\section*{Appendix: Inferring the read-current limit of a perpendicular cell from disturb counts}

\subsection*{Model and conventions}

The free layer of a perpendicular magnetic tunnel junction is treated as one macrospin with unit vector $\mathbf m$, polar angle $\theta$ from the film normal $\hat{\mathbf z}$, and uniaxial anisotropy field $H_k\cos\theta\,\hat{\mathbf z}$. Its anisotropy energy is $\Delta k_BT\sin^2\theta$, so $\Delta$ is the barrier at zero current in units of $k_BT$. Every read starts near $\theta=0$. The read current $I$ is counted positive when its torque destabilises this state. Temperature, anisotropy and torque efficiency are taken as independent of $I$, and there is no applied field and no field-like torque.

With $\gamma>0$, Gilbert damping $\alpha$ and a torque field $a_J\propto I$, the equation of motion without noise is
\begin{equation}
\dot{\mathbf m}=-\gamma\mu_0\,\mathbf m\times\mathbf H+\alpha\,\mathbf m\times\dot{\mathbf m}+\gamma\mu_0a_J\,\mathbf m\times(\mathbf m\times\hat{\mathbf z}).
\end{equation}
Solving for $\dot{\mathbf m}$ divides the torques by $1+\alpha^2$ and adds $\alpha\,\mathbf m\times$ each of them. The field precession and the added part of the spin torque are azimuthal. The component of $\mathbf m\times(\mathbf m\times\hat{\mathbf z})$ along increasing $\theta$ is $\sin\theta$. Hence
\begin{equation}
\dot\theta=-\frac{\alpha\gamma\mu_0H_k}{1+\alpha^2}\,\sin\theta\,(\cos\theta-i),\qquad i=\frac{a_J}{\alpha H_k}=\frac{I}{I_{c0}} .
\end{equation}
The state $\theta=0$ loses its linear stability at $i=1$, which defines the critical current $I_{c0}$.

Isotropic thermal noise adds diffusion with a coefficient $D$ that does not depend on $I$. For an axially symmetric density $\rho$ per solid angle, the probability current along $\theta$ is $\dot\theta\rho-D\,\partial\rho/\partial\theta$. It vanishes in the stationary state, which gives $\rho\propto e^{-U}$ with $U'=-\dot\theta/D$. At zero current this must be the Boltzmann distribution, and that condition fixes the scale of $U$:
\begin{equation}
U'(\theta)=2\Delta\sin\theta(\cos\theta-i),\qquad U(\theta)=\Delta(\sin^2\theta+2i\cos\theta).
\end{equation}
For $0\le i<1$ the maximum lies at $\cos\theta=i$. Measured from $\theta=0$, its height is
\begin{equation}
U_{\max}-U(0)=\Delta(1-i^2+2i^2-2i)=\Delta(1-i)^2 .
\end{equation}
Measured from $\theta=\pi$, where $U=-2\Delta i$, the height is $\Delta(1+i)^2$.

The escape rate is modelled as $t_0^{-1}$ times the exponential of minus the barrier, with an attempt time $t_0$ independent of current. A read of duration $t$ then has the expected escape number $\lambda$ and the disturb probability $p$:
\begin{equation}
\lambda=\frac{t}{t_0}\,e^{-\Delta(1-I/I_{c0})^2},\qquad p=1-e^{-\lambda},\qquad \lambda=-\ln(1-p).
\end{equation}

Let $p_*$ be the allowed disturb probability per read and $\lambda_*=-\ln(1-p_*)$. Since $p$ rises with $I$ for $0\le I<I_{c0}$, the condition $p\le p_*$ becomes
\begin{equation}
\frac{I}{I_{c0}}\le 1-\sqrt{\frac{1}{\Delta}\ln\frac{t}{t_0\lambda_*}}\;\simeq\;1-\sqrt{\frac{1}{\Delta}\ln\frac{t}{t_0p_*}}\qquad(p_*\ll1).
\end{equation}
A non-negative limit requires $\ln[t/(t_0\lambda_*)]\le\Delta$, and a real root requires $\lambda_*\le t/t_0$. Because $\lambda_*>p_*$, the second form gives a slightly lower current than the first and therefore respects the budget.

\subsection*{Problem}

A cell is tested with slow reads of duration 1 $\mu$s in the destabilising polarity. At each of five currents the cell is initialised, read and checked 10⁷ times. The table gives the fraction $p_k$ of disturbed reads. The values are made for this exercise and rounded to three significant figures.

\begin{center}
\begin{tabular}{cc}
\hline
$I_k$ ($\mu$A) & $p_k$\\
\hline
25 & 2.62 × 10⁻⁵\\
27 & 3.65 × 10⁻⁴\\
29 & 4.34 × 10⁻³\\
31 & 3.99 × 10⁻²\\
33 & 0.264\\
\hline
\end{tabular}
\end{center}

The attempt time is assumed to be $t_0=$ 1 ns. Its logarithm has an assumed standard uncertainty $u=$ 0.5, which corresponds to a factor of 1.65 in $t_0$. The common scale of all currents has an assumed relative standard uncertainty $g$ of 1\%.

\begin{enumerate}
\item Infer $\Delta$ and $I_{c0}$.
\item Find the largest read current $I_{\max}$ for reads of the same duration and a budget $p_*=$ 10⁻⁹ per read.
\item Derive how counting errors, rounding, the attempt time and the current scale carry through to these three results.
\end{enumerate}

\subsection*{Solution: a straight line in the current}

Take the logarithm of $\lambda$ and then the positive square root, which is the correct branch for $I<I_{c0}$:
\begin{equation}
y\equiv\sqrt{\ln\frac{t}{t_0\lambda}}=a-bI,\qquad a=\sqrt\Delta,\qquad b=\frac{\sqrt\Delta}{I_{c0}} .
\end{equation}
The intercept gives the barrier, the zero of the line gives the critical current, and the budget selects the point on the line where $y=y_*$:
\begin{equation}
\Delta=a^2,\qquad I_{c0}=\frac ab,\qquad I_{\max}=\frac{a-y_*}{b},\qquad y_*=\sqrt{\ln\frac{t}{t_0\lambda_*}} .
\end{equation}

\paragraph{Errors of the points.}
The $N$ reads at one current are independent, so the observed fraction has the binomial variance $p(1-p)/N$. Rounding to a step $r$ adds an error taken as uniform between $-r/2$ and $r/2$, whose variance is $r^2/12$. The two contributions are treated as independent. The first tabulated fraction stands for a whole number of reads, 262, and one read is one unit of its third figure, so $r_1=0$. For the other points $r_k$ is one unit of the third figure.

From $\lambda=-\ln(1-p)$ follows $d\lambda=dp/(1-p)$, and from $y^2=\ln(t/t_0)-\ln\lambda$ follows $2y\,dy=-d\lambda/\lambda$ at fixed $t_0$. To first order the standard error of $y_k$ is therefore
\begin{equation}
\sigma_k=\frac{1}{2y_k\lambda_k(1-p_k)}\sqrt{\frac{p_k(1-p_k)}{N}+\frac{r_k^2}{12}} .
\end{equation}
The transformed data are:

\begin{center}
\begin{tabular}{cccc}
\hline
$I_k$ ($\mu$A) & $\lambda_k$ & $y_k$ & $\sigma_k$\\
\hline
25 & 2.62 × 10⁻⁵ & 4.1782 & 0.0074\\
27 & 3.65 × 10⁻⁴ & 3.8501 & 0.0022\\
29 & 0.00435 & 3.5136 & 6.9 × 10⁻⁴\\
31 & 0.0407 & 3.1794 & 2.7 × 10⁻⁴\\
33 & 0.307 & 2.8443 & 2.5 × 10⁻⁴\\
\hline
\end{tabular}
\end{center}

The distinction between $\lambda$ and $p$ matters at the highest current: putting $p_5$ in place of $\lambda_5$ would raise $y_5$ by 100 standard errors. The small-probability form thus belongs to the budget, while the data need the full logarithm.

\paragraph{Weighted fit.}
With weights $w_k=1/\sigma_k^2$, held fixed during the fit, define
\begin{equation}
S=\sum_kw_k,\quad \bar I=\frac1S\sum_kw_kI_k,\quad \bar y=\frac1S\sum_kw_ky_k,\quad Q=\sum_kw_k(I_k-\bar I)^2 .
\end{equation}
Minimising $\chi^2=\sum_kw_k(y_k-a+bI_k)^2$ with respect to $a$ and $b$ gives
\begin{equation}
b=-\frac1Q\sum_kw_k(I_k-\bar I)\,y_k,\qquad a=\bar y+b\bar I .
\end{equation}
The numbers are $\bar I=$ 31.85 $\mu$A, $a=$ 8.370 and $b=$ 0.1674 per $\mu$A. They yield
\begin{center}
$\Delta=$ 70.06, \qquad $I_{c0}=$ 49.99 $\mu$A .
\end{center}
The fit leaves $\chi^2=$ 1.9 for three degrees of freedom. This is below the number of degrees of freedom, so the residuals give no reason to enlarge the errors $\sigma_k$. All test currents lie below the inferred $I_{c0}$, as the choice of root requires.

\paragraph{The read limit.}
The budget gives $y_*=$ 5.257, and the line reaches this value at
\begin{center}
$I_{\max}=$ 18.59 $\mu$A, \qquad $I_{\max}/I_{c0}=$ 0.372 .
\end{center}
This current lies below the lowest test current, so the limit is an extrapolation along the model line.

The five data points follow the fitted line, which must be extended from the lowest test current of 25 $\mu$A down to 18.59 $\mu$A before it meets the budget level $y_*$. The plot shows $y$ against the read current $I$ for $t=$ 1 $\mu$s, $t_0=$ 1 ns and $p_*=$ 10⁻⁹. The line starts at $a=\sqrt\Delta$ for zero current and falls to zero at $I_{c0}$, at the right edge.

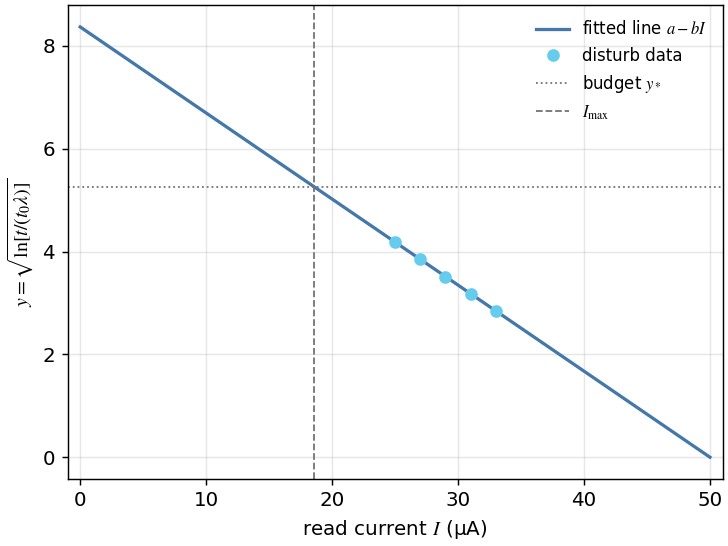

Return jumps can now be checked. The barrier $\Delta(1+i)^2$ grows with $i$, so among the test currents and $I_{\max}$ the return rate is largest at $I_{\max}$. With the same attempt time, the expected number of returns in one full read is there 5.4 × 10⁻⁵⁵. This is smaller than $p_*$, and counting a disturbed cell as one that stays reversed is consistent with the model.

\subsection*{How the errors carry through}

\paragraph{Counting and rounding.}
The errors of different points are independent. Then $\bar y$ has variance $1/S$ and $b$ has variance $1/Q$. Their covariance is proportional to $\sum_kw_k(I_k-\bar I)=0$. The barrier follows from $\delta\Delta=2a(\delta\bar y+\bar I\,\delta b)$:
\begin{equation}
\sigma_\Delta=2a\sqrt{\frac1S+\frac{\bar I^2}{Q}} .
\end{equation}
The current $I_\eta$ at which the line takes a fixed value $\eta$ is $I_\eta=\bar I+(\bar y-\eta)/b$. Its variation is $\delta I_\eta=[\delta\bar y-(I_\eta-\bar I)\,\delta b]/b$, hence
\begin{equation}
\sigma(I_\eta)=\frac1b\sqrt{\frac1S+\frac{(I_\eta-\bar I)^2}{Q}} .
\end{equation}
Setting $\eta=0$ gives the error of $I_{c0}$, and $\eta=y_*$ gives that of $I_{\max}$. The second term under the root is the cost of extrapolating away from the weighted centre of the data.

\paragraph{Attempt time.}
An error in $t_0$ is common to all points and does not average out. At fixed $\lambda$ it changes each $y_k$ by $h_k\,\delta\ln t_0$ with $h_k=-1/(2y_k)$. The fit is linear in the $y_k$, so with fixed weights
\begin{equation}
\frac{\partial\bar y}{\partial\ln t_0}=\bar h=\frac1S\sum_kw_kh_k,\qquad
\frac{\partial b}{\partial\ln t_0}=\beta=-\frac1Q\sum_kw_k(I_k-\bar I)h_k .
\end{equation}
The level $y_*$ also shifts, by $-\delta\ln t_0/(2y_*)$, whereas the level $\eta=0$ that defines $I_{c0}$ does not. Therefore
\begin{align}
\frac{\partial\Delta}{\partial\ln t_0}&=2a(\bar h+\beta\bar I),\\
\frac{\partial I_{c0}}{\partial\ln t_0}&=\frac{\bar h-(I_{c0}-\bar I)\beta}{b},\\
\frac{\partial I_{\max}}{\partial\ln t_0}&=\frac1b\left[\bar h-(I_{\max}-\bar I)\beta+\frac1{2y_*}\right].
\end{align}
The derivatives are 1.83 for $\Delta$, −1.92 $\mu$A for $I_{c0}$ and 0.264 $\mu$A for $I_{\max}$. A longer assumed attempt time thus raises the inferred barrier and lowers the inferred critical current.

These two shifts are correlated. If $\Delta$ and $I_{c0}$ were kept fixed while $t_0$ changed, the derivative of $I_{\max}$ would be $1/(2by_*)=$ 0.568 $\mu$A. Refitting the data gives the smaller value above, because the line must still reproduce the measured fractions. An error estimate for $I_{\max}$ that treats the errors of $\Delta$, $I_{c0}$ and $t_0$ as independent would miss this compensation.

\paragraph{Current scale.}
Let all true currents be $(1+\epsilon)$ times their readings. The intercept $a$ is unchanged, and $b$ is divided by $1+\epsilon$. Hence $\Delta$ has no error from this source, while $I_{c0}$ and $I_{\max}$ have the relative error $\epsilon$. If the read current is later set with the same instrument and the same scale error, the limit expressed as a reading is free of this contribution.

\paragraph{Error budget.}
The three sources are independent and add in quadrature. The column for $t_0$ contains $u$ times the magnitude of the derivative, and the column for the scale contains $g$ times the current.

\begin{center}
\begin{tabular}{lccccc}
\hline
Quantity & Value & Counts, rounding & $t_0$ & Scale & Total\\
\hline
$\Delta$ & 70.06 & 0.07 & 0.92 & 0 & 0.92\\
$I_{c0}$ ($\mu$A) & 49.99 & 0.01 & 0.96 & 0.50 & 1.08\\
$I_{\max}$ ($\mu$A) & 18.59 & 0.01 & 0.13 & 0.19 & 0.23\\
\hline
\end{tabular}
\end{center}

For all three quantities the assumed uncertainty of $t_0$ contributes more than counting and rounding. More reads at the same currents would reduce the counting part and leave the contributions of $t_0$ and of the scale in place.

\subsection*{Meaning for the disturb budget}

An error in the current limit becomes an error in the disturb probability through the slope
\begin{equation}
\frac{d\ln\lambda}{dI}=\frac{2\Delta}{I_{c0}}\left(1-\frac{I}{I_{c0}}\right)=2by .
\end{equation}
At $I_{\max}$ it equals 1.76 per $\mu$A. To first order in the exponent, one total standard error of $I_{\max}$ corresponds to a factor of 1.49 in $\lambda$, and for $p_*\ll1$ in the disturb probability.

A margin of two total standard errors lowers the read current to 18.14 $\mu$A. With the central values of the parameters, the expected escape number per read is then 4.5 × 10⁻¹⁰, compared with the budget of 10⁻⁹.

The inversion can be checked against its source. The fractions were computed from the model with $\Delta=$ 70, $I_{c0}=$ 50 $\mu$A and the stated $t_0$, then given scatter and rounded. Both inferred parameters agree with these values within two standard errors from counting and rounding alone.